\noindent\textbf{Question.} I am setting up a $^1$H--$^{13}$C HSQC of isopropanol with two field-gradient pulses, and I was told to set their strengths in the ratio 4:1, or 2:2:1 for the three pulses of an HMQC. Where do these ratios come from, and how closely must I keep to them? How strongly is an unwanted coherence pathway suppressed? I also do not understand the diffusion loss. If it is $\exp(-k^2Dt)$ and the wanted pathway is the one with $k=0$, why is anything lost?

\bigskip
\noindent\textbf{Answer.} A gradient winds the phase of each coherence into a helix along the sample, with a wave number $k(t)$ that depends on the coherence orders it has passed through. The final value of $k$ decides how much survives the average over the sample. The whole history of $k(t)$ decides how much is lost by diffusion. Both statements follow from one equation of motion, which I solve for a general pulse sequence and then apply to HSQC and HMQC.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \emph{Spins.} Each molecule contains nuclear species $a$ with gyromagnetic ratios $\gamma_a$. The operator $F_z^a$ is the sum of the $z$ components of the spins of species $a$, in units of $\hbar$. Hamiltonians are written as angular frequencies, in a frame that rotates at the carrier frequency of each species. The liquid is isotropic and the static field $B_0$ is high, so the Hamiltonian $H_0$ without gradients is taken to consist of resonance offsets, scalar couplings within a species, and the $zz$ parts of the scalar couplings between species. Each of these terms commutes with every $F_z^a$. Relaxation is left out.

\item \emph{Gradients.} The field is taken along $z$, with magnitude $B_0+G(t)z$. The Zeeman Hamiltonian of a species is $-\gamma_aBF_z^a$, so the gradient adds
\begin{equation}
H_G=-G(t)\,z\sum_a\gamma_aF_z^a .
\label{eq:HG}
\end{equation}
Gradient pulse $i$ has duration $\delta_i$ and mean strength $G_i$, which may have either sign.

\item \emph{Radio-frequency pulses.} They are instantaneous, act equally at every $z$, and do not fall inside a gradient pulse. A pulse $\theta_x$ on a spin $I$ maps $\rho$ to $U\rho U^\dagger$ with $U=\exp(-i\theta I_x)$, and likewise for $y$.

\item \emph{Motion.} All nuclei of a molecule share one coordinate $z$. The molecules diffuse freely with a coefficient $D$ that is independent of the spin state, and there is no flow. The liquid column is treated as unbounded, and its initial state is uniform and longitudinal.

\item \emph{Detection.} The receiver observes the protons, labelled $I$, and weights the region $|z|<L/2$ uniformly. With $F_+^I=F_x^I+iF_y^I$ and a fixed choice of receiver phase, the signal is
\begin{equation}
s(t)=\frac{-i}{L}\int_{-L/2}^{L/2}\mathrm{Tr}\left[\rho(z,t)F_+^I\right]dz .
\label{eq:signal}
\end{equation}
\end{enumerate}

Under premises 1, 2 and 4, the density operator of the molecules at height $z$ obeys, between radio-frequency pulses, the Liouville equation with a diffusion term (the Bloch--Torrey equation):
\begin{equation}
\frac{\partial\rho}{\partial t}=-i[H_0+H_G,\rho]+D\frac{\partial^2\rho}{\partial z^2}.
\label{eq:bt}
\end{equation}

\subsection*{Step 1: coherence orders}

Choose a basis in which every $F_z^a$ is diagonal, with eigenvalues $M_a$. The commutator of $F_z^a$ with $|M\rangle\langle M'|$ is $(M_a-M_a')|M\rangle\langle M'|$. Collecting matrix elements with equal differences therefore splits any operator into parts $\sigma_p$ with
\begin{equation}
[F_z^a,\sigma_p]=p_a\sigma_p .
\label{eq:order}
\end{equation}
The integer $p_a$ is the coherence order of species $a$. For a single spin, $I_\pm=I_x\pm iI_y$ has order $\pm1$ and $I_z$ has order 0. In a product of operators the orders add, so a sum over species of $p_a\gamma_a$ can equally be read as a sum over nuclei.

Three consequences follow. First, because $H_0$ commutes with $F_z^a$,
\begin{equation}
[F_z^a,[H_0,\sigma_p]]=[H_0,[F_z^a,\sigma_p]]=p_a[H_0,\sigma_p],
\end{equation}
so free evolution conserves every order. Changes of order are confined to the radio-frequency pulses.

Second, \eqref{eq:HG} and \eqref{eq:order} show that the gradient multiplies $\sigma_p$ by a number:
\begin{equation}
-i[H_G,\sigma_p]=i\,\Gamma\,G(t)\,z\,\sigma_p,\qquad \Gamma=\sum_a p_a\gamma_a .
\label{eq:Gamma}
\end{equation}

Third, the cyclic property of the trace gives
\begin{equation}
p_a\,\mathrm{Tr}(\sigma_pF_+^I)=\mathrm{Tr}([F_z^a,\sigma_p]F_+^I)=-\mathrm{Tr}(\sigma_p[F_z^a,F_+^I]).
\end{equation}
The last commutator equals $F_+^I$ for the protons and vanishes for the other species. A term that contributes to the signal must therefore have $p_I=-1$ and all other orders zero during acquisition.

\subsection*{Step 2: solution along one pathway}

Begin with the gradients switched off. After each radio-frequency pulse, split the operator into parts of definite order and follow each part separately. A \emph{pathway} $\lambda$ is one list of orders, with one set for each interval between pulses. Its operator $\sigma_\lambda(t)$ obeys $\dot\sigma_\lambda=-i[H_0,\sigma_\lambda]$ between pulses and has a piecewise constant $\Gamma_\lambda(t)$. By linearity, the sum of all $\sigma_\lambda$ is the density operator without gradients.

With the gradients on, write
\begin{equation}
\rho(z,t)=\sum_\lambda\sigma_\lambda(t)\,f_\lambda(z,t),\qquad f_\lambda(z,0)=1 .
\label{eq:ansatz}
\end{equation}
A radio-frequency pulse is the same linear map at every $z$, so it acts on the $\sigma_\lambda$ and leaves each $f_\lambda$ continuous. Between pulses, insert \eqref{eq:ansatz} into \eqref{eq:bt}. The terms with $H_0$ cancel against $\dot\sigma_\lambda$, and by \eqref{eq:Gamma} the equation is satisfied if
\begin{equation}
\frac{\partial f_\lambda}{\partial t}=i\,\Gamma_\lambda(t)G(t)\,z\,f_\lambda+D\frac{\partial^2f_\lambda}{\partial z^2}.
\label{eq:f}
\end{equation}
Try a helix with a time-dependent wave number and amplitude,
\begin{equation}
f_\lambda=\exp\left[ik_\lambda(t)z-Db_\lambda(t)\right].
\label{eq:helix}
\end{equation}
The left side of \eqref{eq:f} becomes $(i\dot k_\lambda z-D\dot b_\lambda)f_\lambda$, and the right side becomes $(i\Gamma_\lambda Gz-Dk_\lambda^2)f_\lambda$. They agree at every $z$ when $\dot k_\lambda=\Gamma_\lambda G$ and $\dot b_\lambda=k_\lambda^2$. The initial condition requires both functions to start from zero, so
\begin{equation}
k_\lambda(t)=\int_0^t\Gamma_\lambda(t')G(t')\,dt',\qquad
b_\lambda(t)=\int_0^tk_\lambda(t')^2\,dt' .
\label{eq:kb}
\end{equation}
Both are continuous across radio-frequency pulses. A $180^\circ$ pulse can reverse $\Gamma_\lambda$, and with it the sense of further winding, but it leaves the existing $k_\lambda$ unchanged.

\subsection*{Step 3: selection rule and dephasing efficiency}

By premise 3 the orders are constant during gradient pulse $i$; call them $p_a^{(i)}$. After the last gradient, \eqref{eq:kb} gives the net wave number
\begin{equation}
K_\lambda=\sum_iG_i\delta_i\sum_ap_a^{(i)}\gamma_a .
\label{eq:K}
\end{equation}
It depends on the areas $G_i\delta_i$ and not on the shapes of the pulses. The average of the helix over the detected region is
\begin{equation}
\frac1L\int_{-L/2}^{L/2}e^{iKz}\,dz=\frac{e^{iKL/2}-e^{-iKL/2}}{iKL}=\mathrm{sinc}\frac{KL}{2},
\end{equation}
where $\mathrm{sinc}\,x=(\sin x)/x$ and $\mathrm{sinc}\,0=1$. Inserting \eqref{eq:ansatz} and \eqref{eq:helix} into \eqref{eq:signal} now gives, under premises 1--5,
\begin{equation}
\boxed{\;s(t)=\sum_\lambda A_\lambda(t)\;\mathrm{sinc}\!\left(\frac{K_\lambda L}{2}\right)e^{-Db_\lambda(t)}\;}
\label{eq:main}
\end{equation}
Here $A_\lambda=-i\,\mathrm{Tr}(\sigma_\lambda F_+^I)$ is the amplitude the pathway would have without gradients.

Since $|\sin x|<|x|$ for $x\ne0$, a pathway escapes dephasing if and only if $K_\lambda=0$. This is the selection rule:
\begin{equation}
\boxed{\;\sum_iG_i\delta_i\sum_ap_a^{(i)}\gamma_a=0\;}
\label{eq:rule}
\end{equation}
Any other pathway is multiplied by the sinc factor. That factor vanishes when the detected region holds a nonzero whole number of turns of the helix. Since $|\sin x|\le1$, it obeys a bound that does not rely on such a coincidence:
\begin{equation}
\left|\mathrm{sinc}\frac{KL}{2}\right|\le\frac{2}{|K|L}.
\label{eq:bound}
\end{equation}
Doubling all the gradient areas thus halves the bound on every rejected pathway.

\subsection*{Step 4: the diffusion loss}

The exponent in \eqref{eq:main} contains the running wave number $k(t)$, whereas the sinc factor contains its final value $K$. Over an interval $t$ in which $k$ is constant, the amplitude falls by $\exp(-k^2Dt)$, which is the expression in the question. A kept pathway ends with $K=0$, but by \eqref{eq:kb} it decays during any earlier interval in which $k(t)\ne0$.

Take two rectangular gradient pulses of equal length $\delta$, whose starting times are separated by $\tau\ge\delta$. The wave number rises linearly from 0 to a value $k_1$ during the first, stays at $k_1$ for a time $\tau-\delta$, and changes linearly to $K$ during the second. At the end of the second pulse,
\begin{align}
b&=\int_0^\delta\left(\frac{k_1u}{\delta}\right)^2du+k_1^2(\tau-\delta)
+\int_0^\delta\left[k_1+\frac{(K-k_1)u}{\delta}\right]^2du\nonumber\\
&=\frac{k_1^2\delta}{3}+k_1^2(\tau-\delta)+\frac{\delta}{3}\left(k_1^2+k_1K+K^2\right)\nonumber\\
&=k_1^2\left(\tau-\frac{\delta}{3}\right)+\frac{\delta}{3}K(k_1+K).
\label{eq:b}
\end{align}
For a kept pathway the last term vanishes, and the surviving fraction is
\begin{equation}
e^{-Db}=\exp\left[-Dk_1^2\left(\tau-\frac{\delta}{3}\right)\right].
\label{eq:kept}
\end{equation}
This has the Stejskal--Tanner form, with $k_1$ the wave number \emph{between} the gradients. Once $k$ has returned to zero, $b$ stops growing, so the kept pathway suffers no further diffusion loss during acquisition.

\subsection*{Step 5: HSQC}

Take a proton $I$ and a $^{13}$C nucleus $S$, both of spin $\tfrac12$, with $\gamma_I,\gamma_S>0$ and
\begin{equation}
H_0=\Omega_II_z+\Omega_SS_z+2\pi J\,I_zS_z,\qquad \Delta=\frac{1}{2J},\qquad r=\frac{\gamma_I}{\gamma_S}.
\end{equation}
We follow the proton polarization, $\rho(0)=I_z$. In this four-state space $\mathrm{Tr}(I_yI_+)=i$, so an operator $I_y$ gives the signal 1.

By premise 3, a $90^\circ_x$ pulse sends $I_z\to-I_y$ and $I_y\to I_z$. A $90^\circ_y$ pulse sends $I_z\to I_x$ and $I_x\to-I_z$. A $180^\circ_x$ pulse reverses $I_y$ and $I_z$ and exchanges $I_+$ with $I_-$. The same rules hold for $S$. The coupling, acting for the time $\Delta$, sends $I_y\to-2I_xS_z$ and $2I_xS_z\to I_y$.

Define a transfer block as a delay $\Delta/2$, a $180^\circ_x$ pulse on both spins, and a second delay $\Delta/2$. The pulses reverse $I_z$ and $S_z$ but preserve their product, so the offsets cancel while the coupling acts throughout. The block therefore sends $-I_y\to-2I_xS_z$ and $-2I_xS_z\to I_y$. The sequence has five stages, and we track the gradient-free operators $\sigma_\lambda$ through them.

\begin{itemize}
\item[(a)] Apply $90^\circ_x(I)$, a transfer block, and then $90^\circ_y(I)$ with $90^\circ_x(S)$:
\begin{equation}
I_z\to-I_y\to-2I_xS_z\to-2I_zS_y=iI_z(S_+-S_-).
\end{equation}

\item[(b)] Wait for a time $t_1$ with $180^\circ_x(I)$ at its midpoint. This cancels the coupling and reverses $I_z$, while $S_\pm$ acquires the factor $e^{\mp i\Omega_St_1}$.

\item[(c)] Apply a delay $\delta$, a $180^\circ_x(S)$ pulse, and a second delay $\delta$ filled by the rectangular gradient $G_1$. The carbon offset and the coupling cancel, and $S_+$ is exchanged with $S_-$. The operator is now
\begin{equation}
iI_z\left(S_+e^{i\Omega_St_1}-S_-e^{-i\Omega_St_1}\right),
\end{equation}
so the orders during $G_1$ are $(p_I,p_S)=(0,\pm1)$.

\item[(d)] Apply $90^\circ_y(I)$ and $90^\circ_x(S)$, which send $I_zS_\pm\to I_xS_x\pm iI_xS_z$. The term $I_xS_x$ has $p_S=\pm1$, keeps a nonzero carbon order to the end, and is not detected. The other term leaves $-I_xS_z\,e^{\pm i\Omega_St_1}$ for the two pathways.

\item[(e)] Apply a transfer block whose final interval $\delta\le\Delta/2$ is filled by the rectangular gradient $G_2$. The two terms become $\tfrac12I_y\,e^{\pm i\Omega_St_1}$, and acquisition begins. No radio-frequency pulse follows $G_2$, so by Step 1 the detected part has the orders $(-1,0)$ during it.
\end{itemize}

At the start of acquisition the amplitudes and net wave numbers are
\begin{equation}
A_\pm=\tfrac12e^{\pm i\Omega_St_1},\qquad K_\pm=(\pm\gamma_SG_1-\gamma_IG_2)\,\delta .
\end{equation}
The rule \eqref{eq:rule} keeps one pathway or the other when
\begin{equation}
\frac{G_1}{G_2}=\pm\frac{\gamma_I}{\gamma_S}=\pm r .
\label{eq:hsqc}
\end{equation}
For $r=4$ this is the ratio 4:1. The helix is wound on carbon and unwound on the proton, so the second gradient needs $1/r$ times the area of the first.

Choose the upper sign, take $G_1>0$, and define $q=\gamma_SG_1\delta=\gamma_IG_2\delta$. The two gradients start a time $\tau=\Delta$ apart, so \eqref{eq:main} and \eqref{eq:kept} give the kept signal
\begin{equation}
s_+=\tfrac12e^{i\Omega_St_1}\exp\left[-Dq^2\left(\Delta-\frac{\delta}{3}\right)\right].
\label{eq:splus}
\end{equation}
Without gradients the signal is $A_++A_-=\cos\Omega_St_1$. The factor $\tfrac12$ is the cost of rejecting one of its two exponentials. Reversing $G_2$ keeps the other one, and the sum and difference of the two kept signals give the cosine and sine modulations.

\paragraph{What is rejected.} Whatever the flip angles, a detected pathway with orders $(p_I,p_S)$ during $G_1$ has
\begin{equation}
k_1=q\,(rp_I+p_S),\qquad K=q\,(rp_I+p_S-1),
\label{eq:all}
\end{equation}
where each order is $-1$, 0 or 1. Suppose $r>3$. For $p_I=0$, the values of $K/q$ are $0$, $-1$ and $-2$. For $p_I=1$ we have $K/q\ge r-2>1$, and for $p_I=-1$ we have $K/q\le-r$. Hence $(0,+1)$ is the single set of orders that is kept, and all the others have $|K|\ge q$. By \eqref{eq:bound}, their sinc factors are at most a chosen level $\kappa$ in magnitude if $q=2/(\kappa L)$. The kept pathway then has the diffusion exponent
\begin{equation}
Db=\frac{4D\,(\Delta-\delta/3)}{\kappa^2L^2}.
\end{equation}
Halving the permitted leakage thus quadruples the diffusion exponent.

\paragraph{Protons without a $^{13}$C partner.} For these, a transfer block acts as a plain $180^\circ_x$ pulse. Stage (a) leaves $I_y$, and stage (b) leaves $-I_y$. Stage (c) contains no proton pulse, so the magnetization precesses for $2\delta$ into $-I_y\cos2\Omega_I\delta+I_x\sin2\Omega_I\delta$. Stage (d) makes the second term longitudinal, and stage (e) turns the first into $I_y\cos2\Omega_I\delta$. The cosine is the sum of two pathways with $p_I=\pm1$ during $G_1$, for which
\begin{equation}
A=\tfrac12e^{\mp2i\Omega_I\delta},\qquad k_1=\pm rq,\qquad K=(\pm r-1)\,q .
\label{eq:unc}
\end{equation}
For $r>3$ both are dephased.

\paragraph{Tolerance of the ratio.} Let the second gradient be mis-set to $G_2=(1+\epsilon)G_1/r$. The wanted pathway then has $K=-\epsilon q$. From $\mathrm{sinc}\,x\ge1-x^2/6$, its dephasing factor obeys
\begin{equation}
\mathrm{sinc}\frac{\epsilon qL}{2}\ge1-\frac{(\epsilon qL)^2}{24}.
\label{eq:mis}
\end{equation}
The fraction lost by dephasing is therefore at most $\eta$ if
\begin{equation}
|\epsilon|\le\frac{\sqrt{24\eta}}{qL}.
\label{eq:tol}
\end{equation}
The same product $qL$ sets both the suppression and the tolerance: stronger gradients require a more accurate ratio.

\subsection*{Step 6: HMQC}

For the same spin pair, take the sequence $90^\circ_x(I)$, delay $\Delta$, $90^\circ_x(S)$, delay $t_1/2$, $180^\circ_x(I)$, delay $t_1/2$, $90^\circ_x(S)$, delay $\Delta$, acquisition. Place $G_1$ and $G_2$ in the two halves of $t_1$ and $G_3$ in the last delay, each with a duration $\delta$ that fits its delay.

No proton pulse follows the $180^\circ$ pulse, so detection requires $p_I=-1$ after it, and hence $p_I=+1$ before it. The first delay produces terms proportional to $S_z$, which the first carbon pulse turns into $-S_y$, with $p_S=\pm1$. No carbon pulse separates $G_1$ from $G_2$, so $p_S$ is the same during both. The orders during the three gradients are therefore
\begin{equation}
(+1,\pm1)\to(-1,\pm1)\to(-1,0),
\end{equation}
and \eqref{eq:K} gives
\begin{equation}
K_\pm=\delta\left[(\gamma_I\pm\gamma_S)G_1+(-\gamma_I\pm\gamma_S)G_2-\gamma_IG_3\right].
\end{equation}
For either sign, $K_\pm=0$ is one condition on three strengths, so we are free to choose $G_1=G_2$. The proton terms of the first two gradients then cancel, leaving $\pm2\gamma_SG_1=\gamma_IG_3$, or
\begin{equation}
G_1:G_2:G_3=2:2:\pm\frac{4}{r}.
\label{eq:hmqc}
\end{equation}
For $r=4$ and the upper sign this is 2:2:1. A proton without a $^{13}$C partner follows $+1\to-1\to-1$, ends with $K=-\gamma_IG_3\delta$, and is dephased.

\subsection*{Numerical illustration: the CH group of isopropanol}

Model the methine group of $(\mathrm{CH_3})_2\mathrm{CHOH}$ as an isolated $IS$ pair, without couplings to the other protons, in the HSQC of Step 5. The following parameters are assumed, and the results belong to this model: $\gamma_I/2\pi=42.6$ MHz/T, $\gamma_S/2\pi=10.7$ MHz/T, $J=140$ Hz, $D=0.001$ mm$^2$/s, and a detected length $L=20$ mm. Assume also that a fraction $\phi=0.01$ of the molecules carries $^{13}$C at this site, and that the rest have an uncoupled proton with the same polarization and the same $D$. Choose $G_1=0.4$ T/m and $\delta=1$ ms.

The ratio is $r=3.981$, so \eqref{eq:hsqc} requires $G_2=100.5$ mT/m. The transfer time is $\Delta=3.57$ ms, which satisfies $\delta\le\Delta/2$. Between the gradients the kept pathway has $q=26.9$ mm$^{-1}$. This is a helix of pitch $2\pi/q=0.234$ mm, with 85.6 turns in the detected region.

Equation \eqref{eq:b} gives $b=2.34$ s/mm$^2$ for the kept pathway, so diffusion removes 0.234\% of it, and \eqref{eq:splus} gives $|s_+|=0.4988$. The table lists the four pathways at the start of acquisition, from \eqref{eq:bound}, \eqref{eq:b}, \eqref{eq:all} and \eqref{eq:unc}. Each has $|A|=\tfrac12$.

\begin{center}
\begin{tabular}{lccc}
\hline
Orders during $G_1$ & $K/q$ & Magnitude of sinc factor & $e^{-Db}$\\
\hline
pair, $(0,+1)$ & $0$ & $1$ & 0.9977\\
pair, $(0,-1)$ & $-2$ & at most 0.186\% & 0.9962\\
uncoupled, $p_I=+1$ & $2.98$ & at most 0.125\% & 0.9588\\
uncoupled, $p_I=-1$ & $-4.98$ & at most 0.0747\% & 0.9532\\
\hline
\end{tabular}
\end{center}

The uncoupled protons outnumber the coupled ones by $(1-\phi)/\phi=99$. Adding the magnitudes of their two pathways bounds their total signal $s_{\mathrm u}$ relative to the kept one:
\begin{equation}
\frac{(1-\phi)\,|s_{\mathrm u}|}{\phi\,|s_+|}\le\frac{1-\phi}{\phi}\;e^{Db_+}\sum_{\lambda\ \mathrm{uncoupled}}\frac{2\,e^{-Db_\lambda}}{|K_\lambda|L}=0.189,
\end{equation}
where $b_+$ belongs to the kept pathway. In a single scan, the gradients thus bring the background of the model below the wanted signal.

Finally, for a permitted dephasing loss $\eta=0.01$, condition \eqref{eq:tol} is met when $G_2$ is within 0.0911\% of its matched value. Setting the ratio to the whole numbers 4:1 means $\epsilon=r/4-1$, a deviation of magnitude 0.467\%, which lies outside that range. The sinc factor in \eqref{eq:mis} is then 0.757. In this model, rounding $r$ to 4 costs 24.3\% of the wanted signal, while diffusion costs 0.234\%.

The tolerance of the ratio derived in Step 5 is shown by plotting the sinc factor of \eqref{eq:mis} against $G_1/G_2$, for $G_1=0.4$ T/m and for half and twice that strength, with $\delta=1$ ms and $L=20$ mm held fixed. Every curve reaches 1 at $G_1/G_2=r=3.981$, but doubling the gradients halves the width of the peak. At the rounded ratio 4:1, marked by the vertical line, the factor therefore falls from 0.935 for the weakest gradients through 0.757 to 0.234 for the strongest.

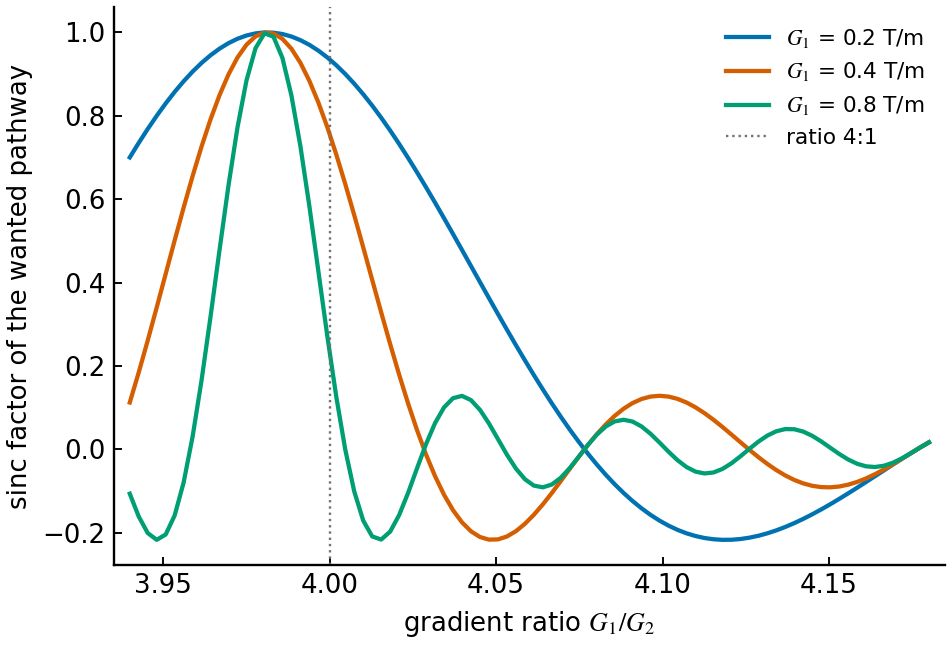

